# Deflection of resist lines as the rinse meniscus recedes: limits and scaling

## Premises

I take two identical parallel lines of height $H$ and width $W$, separated by a space $S$ and clamped to a rigid substrate. They are long, in plane strain, isotropic and linearly elastic, with Young's modulus $E$ and Poisson ratio $\nu$. Each bends as a small-slope Euler–Bernoulli beam under transverse load, with stiffness per unit length

$$D=\frac{EW^3}{12(1-\nu^2)}.$$

I measure $z$ up from the substrate, count the deflection $w(z)$ positive toward the space, and write $\delta=w(H)$.

The outer faces are dry. A liquid of surface tension $\gamma$ wets the inner faces up to a contact line at $z=h$, with contact angle $0\le\theta<\pi/2$. I treat the recession as quasi-static and leave out gravity, so the liquid pressure is uniform and the meniscus is a circular arc. Between undeflected walls its radius is $S/(2\cos\theta)$. The Young–Laplace pressure deficit and the sag of the arc are then

$$p_0=\frac{2\gamma\cos\theta}{S},\qquad d=\frac{S(1-\sin\theta)}{2\cos\theta}.$$

The meniscus must clear the floor, so I require $d<h\le H$. By "full" I mean $h=H$ with the angle $\theta$ established.

My base problem has a constant deficit $p=p_0$ as its sole load. I then add the contact-line force, shear and the narrowing of the gap, one at a time.

## Dimensional analysis

The seven quantities $\delta,h,H,W,S,\gamma,E$ contain two independent dimensions, force and length. Buckingham's theorem leaves five groups besides $\nu$ and $\theta$:

$$\frac{\delta}{S}=\Phi\left(\eta,\frac HW,\frac SH,\frac{\gamma}{EW};\nu,\theta\right),\qquad \eta=\frac hH.$$

In the base problem $\delta$ is proportional to $p/D$, an inverse cubed length, and the remaining lengths are $h$ and $H$. Hence $\delta$ is $pH^4/D$ times a function of $\eta$.

## The base solution

A unit force per unit length at height $z$ produces a curvature $(z-t)/D$ at each height $t<z$. Each element of curvature moves the tip through the lever arm $H-t$, so the tip response is

$$g(z)=\frac1D\int_0^z(z-t)(H-t)\,dt=\frac{z^2(3H-z)}{6D}.$$

Summing over the wetted face gives

$$\delta=p\int_0^h g(z)\,dz=\frac{p\,h^3(4H-h)(1-\nu^2)}{2EW^3}.$$

I write this as

$$\delta=\delta_0f(\eta),\qquad \delta_0=\frac{p_0H^4}{8D},\qquad f=\frac{\eta^3(4-\eta)}{3}.$$

The fraction of the gap that the two tips close at full filling is

$$\Lambda=\frac{2\delta_0}{S}=\frac{6\ell H^4}{W^3S^2},\qquad \ell=\frac{\gamma\cos\theta\,(1-\nu^2)}{E}.$$

Thus $\Phi=\Lambda f(\eta)/2$, and the material properties enter through the single length $\ell$.

## Fill level

Since $f'=4\eta^2(3-\eta)/3$ is positive for $0<\eta\le1$, bending is greatest when the space is full. At half filling the deflection is $f(1/2)=7/48$ of the full value.

**Low fill.** For $d/H<\eta\ll1$,

$$f=\tfrac43\eta^3\left(1-\frac\eta4\right).$$

Integrating the curvature $p(h-z)^2/(2D)$ of the wetted part gives $w'(h)=ph^3/(6D)$ and $w(h)=ph^4/(8D)$. The leading term of $\delta$ is therefore $Hw'(h)$: the dry part is a straight lever tilted by the wet foot.

**Nearly full.** With $\epsilon=1-\eta$,

$$f=1-\tfrac83\epsilon+2\epsilon^2-\tfrac13\epsilon^4.$$

The relative deflection initially falls $8/3$ times as fast as the relative level. I place the crossover between the regimes at $f=1/2$, which gives $\eta=$ 0.775.

## Contact angle

I take Young's law to balance the pull of the meniscus along the wall. The normal component, $\gamma\sin\theta$ per unit length, acts at $z=h$ and adds $\delta_\gamma=\gamma\sin\theta\,g(h)$. Relative to the base deflection,

$$r_\gamma=\frac{\delta_\gamma}{\delta}=c\tan\theta,\qquad c=\frac{2S(3H-h)}{h(4H-h)}.$$

At fixed $h$ the sum $\delta+\delta_\gamma$ is proportional to $\cos\theta+c\sin\theta$. For small $\theta$ this factor is $1+c\theta-\theta^2/2+\dots$, and pressure dominates. Near $\pi/2$ it is $c+(\pi/2-\theta)+\dots$, and the line force dominates. The crossover lies at $\tan\theta=1/c$, which for a full space is $3H/(4S)$.

For smaller positive angles, $r_\gamma=1$ at a level $h_\gamma<H$. With $s=S\tan\theta$, the condition $r_\gamma=1$ reads $h^2-(4H+2s)h+6sH=0$. Its lower root is

$$h_\gamma=2H+s-\sqrt{4H^2-2sH+s^2}=\frac{3s}{2}\left(1-\frac{s}{8H}+\dots\right),$$

where the expansion is for $s\ll H$. If $h_\gamma>d$, the crossover is reached during recession, and for $d<h<h_\gamma$ the line force moves the tip more than the pressure does.

## Slenderness

To include shear I use a Timoshenko beam with shear modulus $G=E/[2(1+\nu)]$ and an assumed shear coefficient $\kappa=5/6$. The shear force $p(h-z)$ adds a slope $p(h-z)/(\kappa GW)$ over the wetted part. The tip gains $\delta_s=ph^2/(2\kappa GW)$, so

$$r_s=\frac{\delta_s}{\delta}=\frac{b^2}{h(4H-h)},\qquad b^2=\frac{2W^2}{\kappa(1-\nu)}.$$

For a full space $r_s=b^2/(3H^2)$. A slender line deflects by $\delta_0(1+r_s)$, with a correction of order $(W/H)^2$. In the opposite limit of this beam model the deflection is $\delta_s(1+1/r_s)$, and its leading term scales as $H^2/W$ instead of $H^4/W^3$. The two contributions are equal at

$$\frac HW=\sqrt{\frac{2}{3\kappa(1-\nu)}}.$$

For a line more slender than this, $r_s=1$ at the level

$$h_s=2H-\sqrt{4H^2-b^2}=\frac{b^2}{4H}\left(1+\frac{b^2}{16H^2}+\dots\right).$$

Both $\delta_s$ and $\delta_\gamma$ increase with $h$ up to $H$, so neither moves the maximum away from full filling.

## Stiffness and gap narrowing

I now let the gap at the contact line set the pressure, holding the factor $\cos\theta$ fixed. With $u=2w(h)/S$, the deficit is $p=p_0/(1-u)$. Inserting it in $w(h)=ph^4/(8D)$ gives

$$u(1-u)=\Lambda\eta^4\equiv x.$$

On the branch that starts from the undeflected state,

$$\delta=\delta_0f(\eta)A(x),\qquad A=\frac{p}{p_0}=\frac{2}{1+\sqrt{1-4x}}.$$

**Stiff lines or low fill.** For $x\ll1$, $A=1+x+2x^2+\dots$, so constant pressure is the limit $\Lambda\eta^4\to0$. The ratio of half-filled to full deflection becomes

$$\frac{7}{48}\,\frac{A(\Lambda/16)}{A(\Lambda)}=\frac7{48}\left(1-\frac{15}{16}\Lambda+\dots\right).$$

**Compliant lines.** The product $u(1-u)$ has its maximum $1/4$ at $u=1/2$. The tips close the fraction $2\delta/S=u(4-\eta)/(3\eta)$ of the gap, which at $u=1/2$ is less than one for $\eta>4/7$. At these levels the branch ends in a fold at $x=1/4$, near which $A=2-2\sqrt{1-4x}+\dots$. For $\eta<4/7$ the tips touch before the fold is reached. For $x>1/4$ this model has no equilibrium with the tips apart at that contact-line height and angle.

Both $f$ and $A$ increase with $\eta$, so the full space again bends most. An equilibrium exists at every level if $\Lambda\le1/4$, that is, if

$$H\le H_c=\left(\frac{W^3S^2}{24\ell}\right)^{1/4}.$$

For $S=W$ the limiting aspect ratio is $H_c/W=[W/(24\ell)]^{1/4}$. At fixed pitch $W+S$, the product $W^3S^2$, and with it $H_c$, is largest when $W$ is $3/5$ of the pitch.

## Numbers

I represent isopropanol between PMMA lines by a model liquid and a model polymer with assumed round parameters: $\gamma=$ 0.02 N/m, $\theta=$ 20°, $E=$ 3 GPa and $\nu=$ 0.35. The results belong to this model. The geometry is $H=$ 120 nm, $W=$ 30 nm and $S=$ 40 nm.

These inputs give $p_0=$ 0.940 MPa, $\ell=$ 5.50 pm, $\Lambda=$ 0.158 and a sag $d=$ 14.0 nm. The table lists the base deflection and the three relative corrections, each taken separately.

| $\eta$ | $\delta$ (nm) | $r_\gamma$ | $r_s$ | $A-1$ |
|---|---|---|---|---|
| 1 | 3.17 | 0.162 | 0.0769 | 0.246 |
| 3/4 | 1.45 | 0.224 | 0.0947 | 0.0558 |
| 1/2 | 0.462 | 0.347 | 0.132 | 0.0101 |
| 1/4 | 0.0618 | 0.712 | 0.246 | 6.19 × 10⁻⁴ |

Gap narrowing is the largest correction at full filling, and the line force takes over below $\eta=$ 0.944. The line force overtakes the pressure itself at $h_\gamma=$ 21.5 nm, which lies above $d$ and so within my premises. For a full space it would do so at $\theta=$ 66.0°.

The three relative corrections $r_\gamma$, $r_s$ and $A-1$ are plotted against the fill level, from just above $d/H=$ 0.117 to a full space, for the same geometry and materials with $\theta=$ 20°. As the meniscus recedes, the gap-narrowing term dies away while the other two grow, so $r_\gamma$ crosses $A-1$ at $\eta=$ 0.944 and reaches one at $h_\gamma/H=$ 0.179. Shear stays below the line force, and below one, throughout.

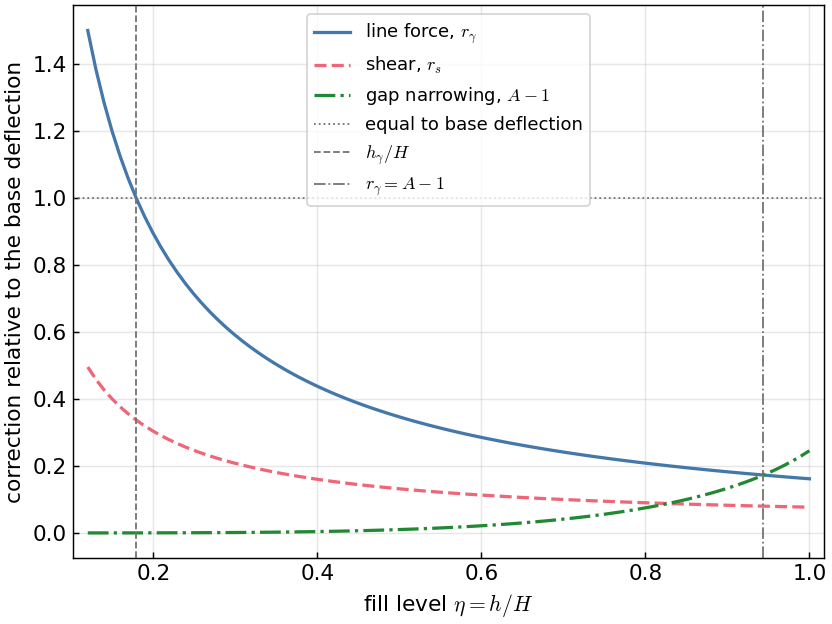

Shear equals bending at full filling for $H/W=$ 1.11, against $H/W=$ 4.0 here. The level $h_s=$ 7.03 nm lies below $d$, so bending exceeds shear over the whole admitted range of $h$.

With gap narrowing included, the full deflection is 3.94 nm, and the half-to-full ratio drops from $7/48$ to 0.118. The fold lies at $H_c=$ 135 nm. Multiplying $H$, $W$ and $S$ by a common factor divides $\Lambda$ by that factor, so a pattern of the present shape reaches the fold when its line width has shrunk to $4\Lambda W=$ 19.0 nm.